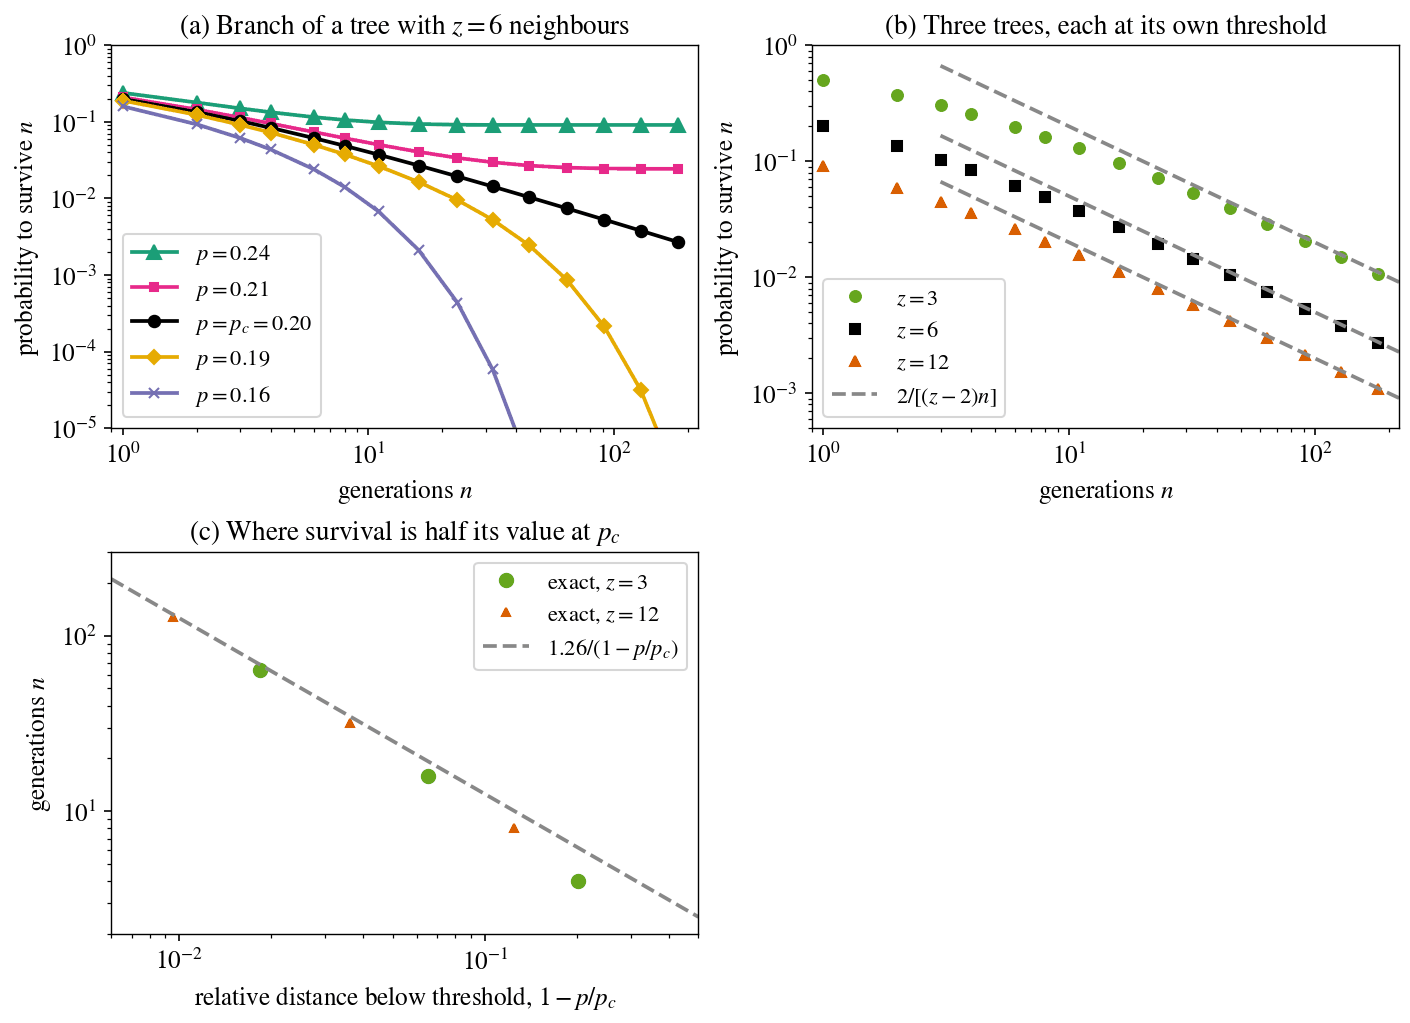

On an infinite tree in which every site has $z$ neighbours and no loops occur, let each site be occupied independently with probability $p$. A branch survives $n$ generations if an unbroken chain of occupied sites runs through them. Endless branches become possible above $p_c=1/(z-1)$. The points follow from exact iteration, generation by generation.

At threshold, each occupied site has on average one occupied successor, yet survival still decays. For large $n$ it approaches

$$S_c(n)\simeq\frac{2}{(z-2)\,n}.$$

The coordination number sets only the height of this law. Between $z=3$ and $z=12$ the factor $z-2$ grows tenfold, which can be checked against the vertical spacing of the green and orange points at the right of panel (b).

Below threshold, the relative distance $\varepsilon=1-p/p_c$ adds a loss of a fraction $\varepsilon$ per generation. This loss becomes important once $\varepsilon n$ is of order one. For small $\varepsilon$, survival falls to half its threshold value at

$$n_{1/2}\simeq\frac{1.26}{\varepsilon}.$$

Here $z$ has dropped out, so in panel (c) both trees approach one line towards the upper left. Farther from threshold the points lie below it, and the formula overestimates $n_{1/2}$.

In panel (a), the yellow curve has $\varepsilon=0.05$, so the predicted halving is near generation 25. The vertical gap between the black and yellow markers closest to that generation tests the prediction.

For a tree not drawn, take $z=4$ and $p=0.33$. Then $p_c=1/3$, $\varepsilon=0.01$ and $n_{1/2}\approx126$. The threshold law gives $S_c\approx2/(2\times126)\approx0.008$, so about 0.004 of the branches survive that far.

Read in reverse, the rule gives a resolution: observing $n$ generations separates a subcritical tree from a critical one by a factor of two only if $\varepsilon\gtrsim1.26/n$. On lattices with loops, both the threshold and the decay law can differ.